# Choosing an alloy depth for a transistor channel

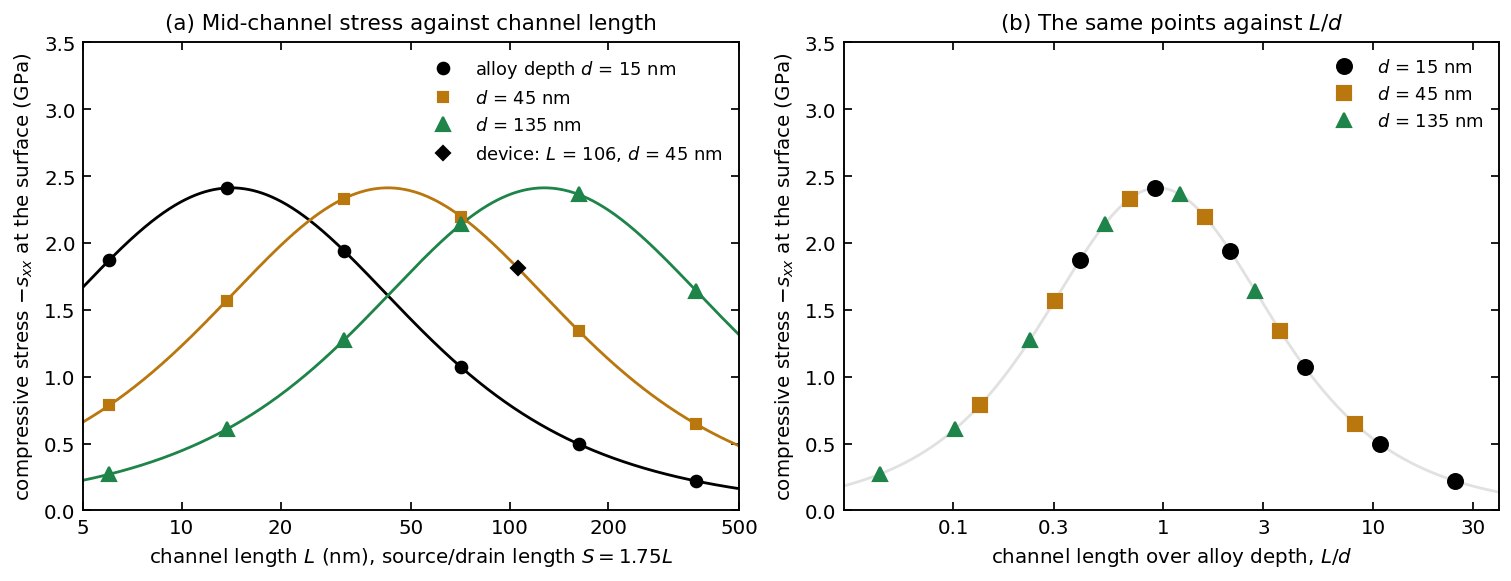

Silicon–germanium source and drain regions squeeze the silicon channel between them. The stresses come from an elastic model in which both materials are equally stiff.

**1. Which of the three depths squeezes hardest at $L = 10$, 50 and 200 nm?**

Take the top curve in panel (a) at each length: black, then orange, then green. Each depth has its own range, bounded by the crossings of the top curves.

**2. Does a deeper alloy raise the best attainable stress?**

No. The three peaks are equally high. Source and drain lengths scale with $L$, so only the ratio $L/d$ matters, and panel (b) gathers all points onto one curve.

**3. Where would a fourth depth, 405 nm, overtake green?**

Tripling every length leaves the stress unchanged. The orange–green crossing, for depths 45 and 135 nm, therefore moves to three times its $L$: a little over 200 nm.

**4. Why is the deepest alloy the weakest at 10 nm?**

Each alloy region's near edge compresses the channel, while its far edge relieves it. At small $L$ the source and drain are short too. Once the depth far exceeds the distances to both edges, their effects become almost equal and nearly cancel.

The calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
